# Second-harmonic generation and the nonlinearity parameter of a cubic crystal

**Conventions for all problems.** The crystal is elastic, lossless, homogeneous and free of stress at rest. Its density at rest is $\rho_0$. The coordinate $a$ marks a material plane by its position at rest, measured along the unit vector $\mathbf n$, and $u(a,t)$ is the displacement along $\mathbf n$. Subscripts $a$ and $t$ on $u$ denote partial derivatives. The strain is the Lagrangian strain $\eta=\tfrac12(F^{T}F-I)$ with deformation gradient $F$. The elastic energy $W$ is counted per unit volume at rest and expanded to third order in $\eta$. The elastic constants are the derivatives of $W$ with respect to the Voigt strains $\eta_1=\eta_{11}$, …, $\eta_4=2\eta_{23}$, $\eta_5=2\eta_{13}$, $\eta_6=2\eta_{12}$, taken at zero strain.

## Problem 1. Energy and stress of a longitudinal strain

A plane longitudinal motion has $F=I+p\,\mathbf n\otimes\mathbf n$ with $p=u_a$. Find the stress along $\mathbf n$ to second order in $p$.

**Solution.** Squaring $F$ gives

$$\eta=E\,\mathbf n\otimes\mathbf n,\qquad E=p+\tfrac12p^2 .$$

The energy therefore depends on the single number $E$:

$$W=\tfrac12K_2E^2+\tfrac16K_3E^3 .$$

This defines $K_2$ and $K_3$, the second- and third-order constants for the direction $\mathbf n$. Inserting $E$ and keeping terms up to $p^3$,

$$W=\tfrac12K_2p^2+\tfrac16(3K_2+K_3)p^3+O(p^4).$$

The force along $\mathbf n$ per unit area at rest is $P=dW/dp$, so

$$P=K_2p+\tfrac12(3K_2+K_3)p^2+O(p^3).$$

The term $3K_2$ comes from the quadratic part of $E$. It is present even if $K_3=0$.

## Problem 2. The nonlinear wave equation

Suppose that the motion produces no force transverse to $\mathbf n$. Derive the equation of motion to second order in $u$ and identify the nonlinearity parameter $\beta$.

**Solution.** Momentum balance in material coordinates reads $\rho_0u_{tt}=\partial P/\partial a$. With $p=u_a$ and the stress of Problem 1,

$$\rho_0u_{tt}=K_2u_{aa}+(3K_2+K_3)\,u_au_{aa}.$$

Division by $\rho_0$ gives

$$u_{tt}=c^2u_{aa}(1-\beta u_a),\qquad c^2=\frac{K_2}{\rho_0},\qquad \boxed{\beta=-\frac{3K_2+K_3}{K_2}=-3-\frac{K_3}{K_2}} .$$

For $K_2>0$, $\beta$ is positive when $K_3<-3K_2$.

## Problem 3. Pure modes and their constants in a cubic crystal

The crystal belongs to the cubic class $m\bar3m$.

(a) Show that the condition of Problem 2 holds for $\mathbf n$ along [100], [110] and [111].

(b) Find $K_2$ and $K_3$ for these directions.

**Solution.** (a) In this class [100] is a fourfold, [110] a twofold and [111] a threefold rotation axis. Let $R$ be a rotation of the crystal class about $\mathbf n$, other than the identity. It leaves $F=I+p\,\mathbf n\otimes\mathbf n$ unchanged, since $RFR^{T}=F$. Crystal symmetry and the invariance of $W$ under rigid rotation then require the force $\mathbf f$ on a plane normal to $\mathbf n$ to satisfy $R\mathbf f=\mathbf f$. A vector unchanged by such a rotation lies along its axis. The force is thus parallel to $\mathbf n$ at every order in $p$.

(b) For this class the second- and third-order parts of the energy are

$$W_2=\tfrac12C_{11}(\eta_1^2+\eta_2^2+\eta_3^2)+C_{12}(\eta_1\eta_2+\eta_2\eta_3+\eta_3\eta_1)+\tfrac12C_{44}(\eta_4^2+\eta_5^2+\eta_6^2),$$

$$\begin{aligned}W_3={}&\tfrac16C_{111}(\eta_1^3+\eta_2^3+\eta_3^3)+\tfrac12C_{112}\big[\eta_1^2(\eta_2+\eta_3)+\eta_2^2(\eta_1+\eta_3)+\eta_3^2(\eta_1+\eta_2)\big]\\&+C_{123}\eta_1\eta_2\eta_3+\tfrac12C_{144}(\eta_1\eta_4^2+\eta_2\eta_5^2+\eta_3\eta_6^2)\\&+\tfrac12C_{155}\big[\eta_4^2(\eta_2+\eta_3)+\eta_5^2(\eta_1+\eta_3)+\eta_6^2(\eta_1+\eta_2)\big]+C_{456}\eta_4\eta_5\eta_6 .\end{aligned}$$

Comparison with Problem 1 shows that $K_2=2W_2$ and $K_3=6W_3$ at $E=1$, where $\eta_1=n_1^2$, $\eta_4=2n_2n_3$, and so on. The strains to insert are

- [100]: $\eta_1=1$, all others zero;
- [110]: $\eta_1=\eta_2=\tfrac12$, $\eta_6=1$, all others zero;
- [111]: $\eta_1=\eta_2=\eta_3=\tfrac13$, $\eta_4=\eta_5=\eta_6=\tfrac23$.

The results are

| Direction | $K_2$ | $K_3$ |
|---|---|---|
| [100] | $C_{11}$ | $C_{111}$ |
| [110] | $\tfrac12(C_{11}+C_{12}+2C_{44})$ | $\tfrac14(C_{111}+3C_{112}+12C_{155})$ |
| [111] | $\tfrac13(C_{11}+2C_{12}+4C_{44})$ | $\tfrac19(C_{111}+6C_{112}+12C_{144}+24C_{155}+2C_{123}+16C_{456})$ |

As a check of one coefficient, the $C_{456}$ term for [111] is $6\cdot(\tfrac23)^3=\tfrac{16}{9}$.

## Problem 4. Growth of the second harmonic

The crystal fills $a\ge0$ and is at rest for $t\le0$. Its face is then driven with the displacement $u(0,t)=U(t)$, a smooth function that vanishes for $t\le0$ and, after a switching-on interval, equals $A_1\sin\omega t$. Find the displacement to second order in the drive.

**Solution.** Write $u=u_1+u_2$, with $u_1$ of first and $u_2$ of second order in $U$. At first order $u_1$ obeys the linear wave equation, so

$$u_1=U(\tau),\qquad \tau=t-a/c .$$

At second order

$$(u_2)_{tt}-c^2(u_2)_{aa}=-\beta c^2(u_1)_a(u_1)_{aa}=\frac{\beta}{c}\,U'(\tau)U''(\tau),$$

because $(u_1)_a=-U'/c$ and $(u_1)_{aa}=U''/c^2$. Try $u_2=a\,G(\tau)$. The terms proportional to $a$ cancel, and the left side becomes $2cG'(\tau)$. Hence

$$G'=\frac{\beta}{2c^2}U'U'',\qquad G=\frac{\beta}{4c^2}U'^2 .$$

The integration constant is zero because the crystal is at rest before the wave arrives. This $u_2$ vanishes at $a=0$, as it must, since $u_1$ already meets the boundary condition.

After the switching-on part has passed, $U'^2=A_1^2\omega^2\cos^2\omega\tau$. With $k=\omega/c$ and $\cos^2\theta=\tfrac12(1+\cos2\theta)$,

$$u=A_1\sin(\omega t-ka)+\frac{\beta k^2aA_1^2}{8}\big[1+\cos2(\omega t-ka)\big].$$

At the distance $a=x$ the component at frequency $2\omega$ has the amplitude

$$\boxed{A_2=\frac{\beta k^2xA_1^2}{8}} .$$

A negative $\beta$ makes $A_2$ negative, which means a reversed phase. The same quadratic term also gives a steady displacement equal to $A_2$. The premise of the expansion is $|A_2|\ll A_1$.

## Problem 5. Comparison at fixed frequency

(a) Two directions are driven with the same $\omega$, $A_1$ and $x$. Which combination of constants decides the ratio of their second harmonics?

(b) How does a measured $A_2$ yield $K_3$?

**Solution.** (a) Since $k^2=\omega^2\rho_0/K_2$,

$$A_2=\frac{\beta}{K_2}\,\frac{\rho_0\omega^2xA_1^2}{8}.$$

The ratio of the second harmonics is the ratio of $\beta/K_2$. The density cancels from it.

(b) Solving the results of Problems 4 and 2 in turn,

$$\beta=\frac{8A_2}{k^2xA_1^2},\qquad K_3=-(3+\beta)K_2 .$$

## Problem 6. Copper along [100], [110] and [111]

For copper at room temperature take the compiled values listed by D. N. Blaschke: $C_{11}$ = 168.3 GPa, $C_{12}$ = 121.2 GPa and $C_{44}$ = 75.7 GPa. The third-order constants are assumed model parameters:

| $C_{111}$ | $C_{112}$ | $C_{123}$ | $C_{144}$ | $C_{155}$ | $C_{456}$ |
|---|---|---|---|---|---|
| −1300 GPa | −800 GPa | −50 GPa | −5 GPa | −800 GPa | −100 GPa |

The density is also assumed, $\rho_0$ = 9000 kg/m³. The drive has a frequency of 10 MHz and an amplitude $A_1$ = 1 nm, and the wave travels $x$ = 20 mm.

(a) Find $\beta$ for the three directions.

(b) Find $A_2$ for each.

(c) By how much does each $\beta$ change if $C_{155}$ is lowered by 50 GPa, that is, made more negative?

**Solution.** (a) The table of Problem 3 gives $K_2$ and $K_3$, and Problem 2 gives $\beta=-3-K_3/K_2$:

| Direction | $K_2$ (GPa) | $K_3$ (GPa) | $-K_3/K_2$ | $\beta$ |
|---|---|---|---|---|
| [100] | 168.3 | −1300 | 7.72 | 4.72 |
| [110] | 220.4 | −3325 | 15.08 | 12.08 |
| [111] | 237.8 | −3007 | 12.64 | 9.64 |

All three values are positive. In this model $\beta$ is largest along [110] and smallest along [100].

(b) With $c=\sqrt{K_2/\rho_0}$ and $k=\omega/c$, Problem 4 gives

| Direction | $c$ (km/s) | $k$ (1/mm) | $A_2$ (pm) |
|---|---|---|---|
| [100] | 4.32 | 14.5 | 2.49 |
| [110] | 4.95 | 12.7 | 4.87 |
| [111] | 5.14 | 12.2 | 3.60 |

The second harmonic along [110] exceeds that along [100] by a factor of 1.95. The ratio of the $\beta$ values alone is 2.56. It is reduced by the factor $K_2[100]/K_2[110]$ = 0.763, as Problem 5 requires. The largest ratio $A_2/A_1$ is 0.00487, below one hundredth, in keeping with the premise of Problem 4.

(c) Lowering $C_{155}$ by $\delta$ lowers $K_3$ by $0$, $3\delta$ and $\tfrac83\delta$ along [100], [110] and [111]. The parameter $\beta$ therefore rises by

$$\Delta\beta_{[100]}=0,\qquad \Delta\beta_{[110]}=\frac{3\delta}{K_2[110]},\qquad \Delta\beta_{[111]}=\frac{8\delta}{3K_2[111]} .$$

For the stated change the rises are 0.680 along [110] and 0.561 along [111]. The [100] value depends on $C_{11}$ and $C_{111}$ alone and stays at 4.72.

The [100] line is the lowest of the three only while $C_{155}$ lies below −361 GPa, where the [111] line crosses it. The plot shows $\beta$ against $C_{155}$ for the three directions, with all other elastic constants held at the values above; the vertical line marks the assumed $C_{155}$ = −800 GPa. The [110] line is the steepest and stays above the [111] line over the whole range shown.

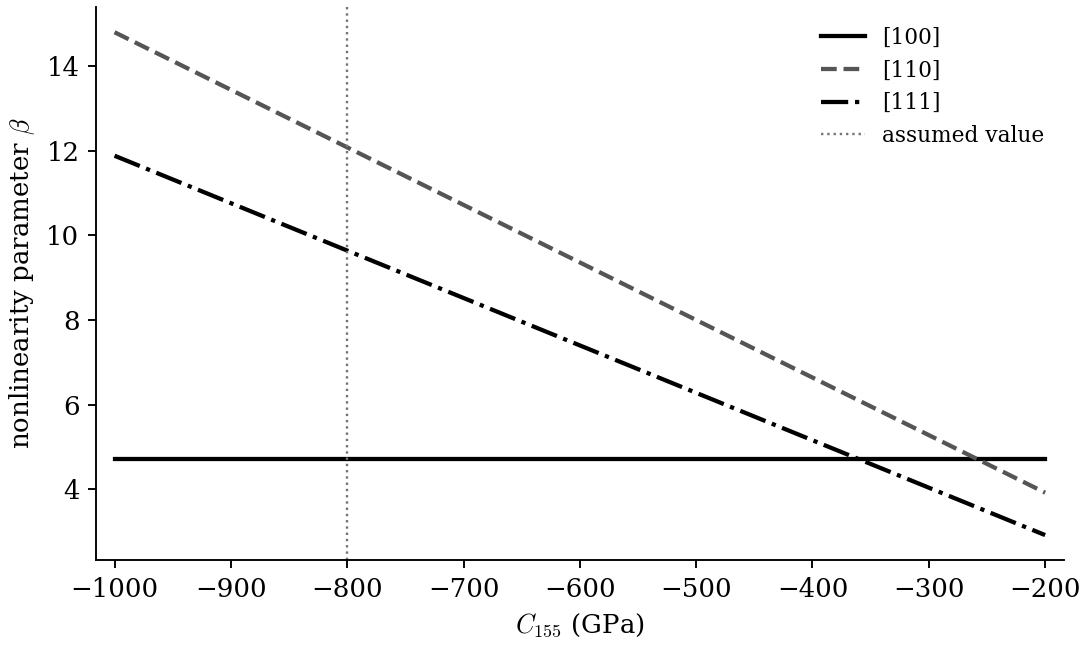

